# Small-signal impedance and stability limit of a subcritical transferred-electron diode

## Premises and conventions

I treat a one-dimensional n-type diode with its cathode at $x=0$, its anode at $x=L$ and cross-section $A$. Electrons drift towards $+x$. I write $F$ for the field pointing from anode to cathode, so that $F>0$ drives electrons forward, and I count conventional current from anode to cathode as positive. The voltage of the anode against the cathode is $V=\int_0^L F\,dx$. With these signs, a positive real part of $Z$ means absorbed power.

The premises are:

- The donor density $n_0$ is uniform, and so is the dc field $F_0$. The dc electron density is then $n_0$.
- The drift velocity follows the local field at once, $v=v(F)$, with $v_0=v(F_0)$ and $\mu_d=dv/dF<0$ at $F_0$.
- Diffusion is left out.
- The ac field vanishes at the cathode, $F_1(0)=0$.
- Signals are small and vary as $e^{i\omega t}$.

Gauss's law reads

$$\varepsilon\,\frac{\partial F}{\partial x}=e\,(n-n_0).$$

I use the abbreviations

$$\omega_c=\frac{e n_0\mu_d}{\varepsilon}<0,\qquad \alpha=\frac{|\omega_c|L}{v_0},\qquad \theta=\frac{\omega L}{v_0},\qquad R_0=\frac{L^2}{\varepsilon A v_0}.$$

Here $\alpha$ measures how much a space-charge wave grows in one transit, $\theta$ is the transit angle, and $R_0$ is a resistance.

The setting is a model of an InGaAs diode of length 2000 nm. Its other parameters are assumed: relative permittivity 14, drift velocity 10⁷ cm/s, $|\mu_d|$ = 1000 cm²/(V s), area 10⁻⁵ cm² and donor density 5 × 10¹⁴ cm⁻³. The numbers below belong to this model. They give $\alpha$ = 1.29 and $R_0$ = 323 Ω.

## The wrong attempt

**This section is wrong. It contains one slip, and its conclusion is false.**

I start from the current carried by the electrons, $J=e n v$. To first order in the signal,

$$J_1=e n_0\mu_d F_1+e v_0 n_1 .$$

Gauss's law gives $e n_1=\varepsilon\,dF_1/dx$. The current through a series circuit is the same at every cross-section, so I take $J_1$ as independent of $x$:

$$v_0\frac{dF_1}{dx}+\omega_c F_1=\frac{J_1}{\varepsilon},\qquad J_1=\text{const}. \tag{W}$$

With $F_1(0)=0$ the solution is

$$F_1(x)=\frac{J_1L}{\varepsilon v_0}\,\frac{e^{\alpha x/L}-1}{\alpha}.$$

Integrating over the diode and dividing by $AJ_1$, I find

$$Z_{\text{wrong}}=R_0\,\frac{e^{\alpha}-\alpha-1}{\alpha^2}.$$

Since $e^\alpha>1+\alpha$ for $\alpha>0$, this is a positive resistance. It doesn't depend on frequency. Under voltage bias, $V_1=0$ forces $J_1=0$ and hence $F_1=0$, so there is no natural mode that could grow.

Wrong answer: the diode has a positive resistance of 261 Ω at every frequency, it has no negative-resistance band, and it is stable for every product $n_0L$.

## The symptom

The frequency has dropped out of a problem in which charge takes a finite time to cross the diode. That makes me check charge conservation. For electrons moving towards $+x$,

$$e\,\frac{\partial n}{\partial t}+\frac{\partial (e n v)}{\partial x}=0 .$$

In the wrong attempt the second term vanishes, because the electron current was taken as uniform. The first term is $i\omega e n_1$, and the wrong field gives

$$e n_1=\varepsilon\frac{dF_1}{dx}=\frac{J_1}{v_0}\,e^{\alpha x/L}\neq 0 .$$

The two terms can cancel only at $\omega=0$.

I can put a number on the contradiction. The ac electron charge per area inside the diode is

$$Q_1=\int_0^L e n_1\,dx=\frac{J_1L}{v_0}\,\frac{e^\alpha-1}{\alpha},$$

so the amplitude of its rate of change, divided by that of the current, is

$$\frac{\omega |Q_1|}{|J_1|}=\theta\,\frac{e^\alpha-1}{\alpha}.$$

At the transit frequency $v_0/L$, where $\theta=2\pi$, this ratio is 12.8 in the model diode. The stored charge would have to change at that multiple of the terminal current, while equal electron currents enter at the cathode and leave at the anode.

## The faulty line

The faulty line is (W), in the words "$J_1=\text{const}$". The current that is uniform along $x$ is the total current, and I had applied that property to the electron current alone.

To see which quantity is uniform, I differentiate Gauss's law with respect to time and insert the continuity equation:

$$\frac{\partial}{\partial x}\left(\varepsilon\frac{\partial F}{\partial t}\right)=e\frac{\partial n}{\partial t}=-\frac{\partial(e n v)}{\partial x}.$$

Therefore

$$\frac{\partial}{\partial x}\left(e n v+\varepsilon\frac{\partial F}{\partial t}\right)=0 .$$

The displacement current $\varepsilon\,\partial F/\partial t$ belongs in the sum. At $\omega=0$ it vanishes, so the slip leaves the static resistance untouched.

## The mended derivation

### Field and impedance

From here on $J_1$ is the total ac current density:

$$J_1=e n_0\mu_dF_1+\varepsilon v_0\frac{dF_1}{dx}+i\omega\varepsilon F_1 .$$

Division by $\varepsilon$ gives

$$v_0\frac{dF_1}{dx}+(\omega_c+i\omega)F_1=\frac{J_1}{\varepsilon}.$$

I define

$$s=\frac{L}{v_0}(\omega_c+i\omega)=-\alpha+i\theta .$$

The solution that vanishes at the cathode is

$$F_1(x)=\frac{J_1L}{\varepsilon v_0}\,\frac{1-e^{-sx/L}}{s}.$$

With $u=x/L$, the voltage is

$$V_1=\frac{J_1L^2}{\varepsilon v_0}\int_0^1\frac{1-e^{-su}}{s}\,du
=\frac{J_1L^2}{\varepsilon v_0}\,\frac{e^{-s}+s-1}{s^2}.$$

Dividing by the terminal current $AJ_1$, I obtain the McCumber–Chynoweth impedance

$$\boxed{Z(\omega)=\frac{L^2}{\varepsilon A v_0}\,\frac{e^{-s}+s-1}{s^2}}$$

Two limits check it. At $\omega=0$, $s=-\alpha$ and the wrong result reappears, as it must. For $\omega\to\infty$ the modulus of $e^{-s}$ stays at $e^\alpha$, so the fraction tends to $1/s$ and

$$Z\to\frac{L}{i\omega\varepsilon A},$$

which is the impedance of the capacitance $\varepsilon A/L$. The wrong result fails this second check.

Charge conservation is restored too. At the cathode $F_1=0$, so the electron current there is $J_1$. At the anode it is $J_1-i\omega\varepsilon F_1(L)$. The difference $i\omega\varepsilon F_1(L)$ equals $i\omega Q_1$, the rate at which the stored electron charge changes.

### Natural modes under voltage bias

An ideal voltage source imposes $V_1=0$. I look for modes varying as $e^{pt}$ and call the diode stable if all of them decay. The derivation above holds with $i\omega$ replaced by $p$, so

$$s=-\alpha+\frac{pL}{v_0}.$$

A mode with $J_1=0$ has $F_1=0$ everywhere, so every true mode has $J_1\neq0$ and needs

$$\frac{e^{-s}+s-1}{s^2}=0 .$$

I write $s=-\sigma+i\beta$ with real $\sigma$ and $\beta$. The numerator vanishes if

$$e^\sigma\cos\beta=1+\sigma,\qquad e^\sigma\sin\beta=\beta .$$

For $\beta=0$ the first equation leaves $\sigma=0$. At that point the quotient equals $1/2$, so $s=0$ isn't a zero of $Z$. The other zeros come in conjugate pairs, and I take $\beta>0$.

The second equation gives $e^{-\sigma}=\sin\beta/\beta<1$, hence $\sigma>0$. Both $\sin\beta$ and $\cos\beta$ are then positive, and $\beta$ lies between $2\pi k$ and $2\pi k+\pi/2$ with $k=0,1,2,\dots$ Eliminating $\sigma=\ln(\beta/\sin\beta)$ leaves

$$g(\beta)=\beta\cot\beta-1-\ln\frac{\beta}{\sin\beta}=0,$$

$$g'(\beta)=-\frac{(1-\beta\cot\beta)^2+\beta^2}{\beta}<0 .$$

For $k=0$, $g$ starts from zero at $\beta\to0$ and falls, so this interval holds no zero. For each $k\ge1$, $g$ falls from $+\infty$ to $-1-\ln(2\pi k+\pi/2)$, so it has one zero there.

To order the zeros by their real parts, I square and add the two equations:

$$\beta^2=e^{2\sigma}-(1+\sigma)^2 .$$

The derivative of the right-hand side is $2[e^{2\sigma}-(1+\sigma)]$, which is positive for $\sigma>0$. A larger $\beta$ therefore goes with a larger $\sigma$, and the pair with $k=1$ lies furthest to the right in the complex plane. Solving $g=0$ there gives

$$s_1=-\sigma_1\pm i\beta_1,$$

with $\sigma_1$ = 2.09 and $\beta_1$ = 7.46.

### Stability limit

The mode belonging to the zero $-\sigma_k\pm i\beta_k$ has

$$p_k=\frac{v_0}{L}\left(\alpha-\sigma_k\pm i\beta_k\right).$$

All modes decay if $\alpha<\sigma_1$. Written out,

$$\boxed{n_0L<\sigma_1\,\frac{\varepsilon v_0}{e|\mu_d|}}$$

For $\alpha>\sigma_1$ the first pair grows.

### Negative-resistance bands

A diode that is stable under voltage bias can still have a negative resistance. Multiplying numerator and denominator by the conjugate of $s^2$ gives

$$\frac{\operatorname{Re}Z}{R_0}=\frac{(\alpha^2-\theta^2)(e^\alpha\cos\theta-\alpha-1)-2\alpha\theta(\theta-e^\alpha\sin\theta)}{(\alpha^2+\theta^2)^2}.$$

At the transit frequency and its harmonics, $\theta=2\pi m$ with $m=1,2,\dots$, the numerator becomes

$$-(\theta^2-\alpha^2)(e^\alpha-\alpha-1)-2\alpha\theta^2 .$$

Both terms are negative for $0<\alpha<\sigma_1$, because $\sigma_1<2\pi$. The resistance is therefore negative at each of these frequencies.

Halfway between them, and at half the transit frequency, $\theta$ is an odd multiple of $\pi$ and the numerator is

$$(\theta^2-\alpha^2)(e^\alpha+\alpha+1)-2\alpha\theta^2 .$$

It is positive if

$$\theta^2>\alpha^2\left(1+\frac{2\alpha}{e^\alpha+1-\alpha}\right).$$

From $e^\alpha\ge1+\alpha+\alpha^2/2$, the fraction in the bracket is at most $4\alpha/(4+\alpha^2)$. This is at most 1, since $(\alpha-2)^2\ge0$. The right-hand side is thus at most $2\alpha^2$, and $2\alpha^2<2\sigma_1^2<\pi^2\le\theta^2$. In a subcritical diode the negative-resistance bands around the transit frequency and its harmonics are therefore separated by frequencies of positive resistance.

## Size of the error in the model diode

The transit frequency is 5.00 × 10¹⁰ Hz. The model diode is subcritical, since its $\alpha$ = 1.29 lies below $\sigma_1$. The two results compare as follows.

| Frequency in units of $v_0/L$ | Wrong $Z$ (Ω) | Correct $\operatorname{Re}Z$ (Ω) | Correct $\operatorname{Im}Z$ (Ω) |
|---|---|---|---|
| 0 | 261 | 261 | 0 |
| 1/2 | 261 | 56.1 | −179 |
| 1 | 261 | −29.2 | −41.1 |
| 3/2 | 261 | 11.3 | −38.1 |

At the transit frequency the slip turns a negative resistance into a positive one. The modulus of the error, $|Z_{\text{wrong}}-Z|$, is 293 Ω there, which is 5.81 times $|Z|$. The correct resistance changes sign at 3.14 × 10¹⁰ Hz, between half the transit frequency and the transit frequency. It changes sign again at 6.06 × 10¹⁰ Hz, below 3/2 of the transit frequency.

The wrong resistance and the correct $\operatorname{Re}Z$ are compared here as functions of frequency, for the model diode with $\alpha$ = 1.29 and $R_0$ = 323 Ω held fixed. The two agree at zero frequency, but the wrong result stays constant while the correct one falls and is negative in a band around the transit frequency.

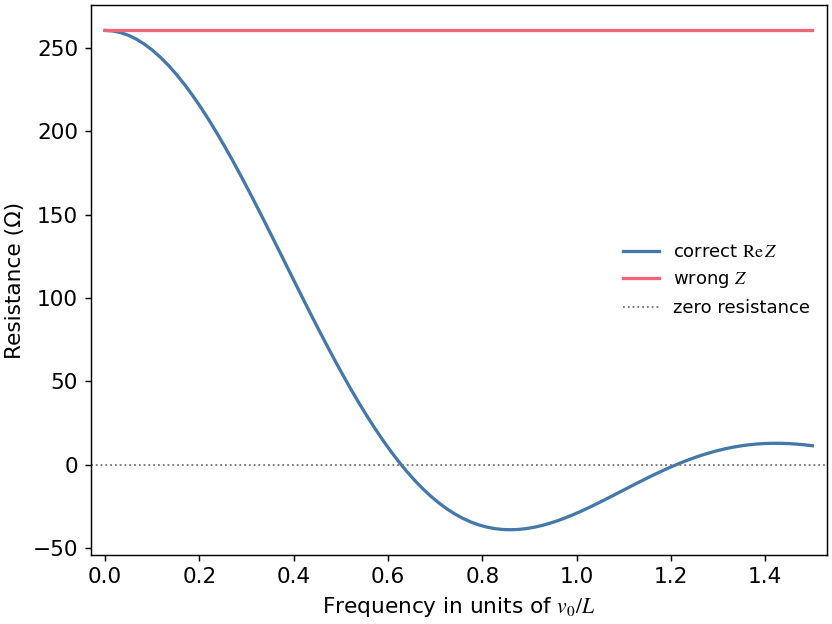

The verdict on stability changes as well. The limit is $n_0L$ = 1.62 × 10¹¹ cm⁻², or a donor density of 8.08 × 10¹⁴ cm⁻³ at this length. I raise the donor density to an assumed 10¹⁵ cm⁻³ and keep the other parameters. Then $\alpha$ = 2.59, which exceeds $\sigma_1$, and the first pair of modes grows at the rate

$$\operatorname{Re}p_1=\frac{v_0}{L}(\alpha-\sigma_1),$$

which is 2.48 × 10¹⁰ s⁻¹. These modes oscillate at $\beta_1v_0/(2\pi L)$ = 5.94 × 10¹⁰ Hz. The wrong attempt calls this diode stable; with the displacement current in the total current, it is unstable under voltage bias.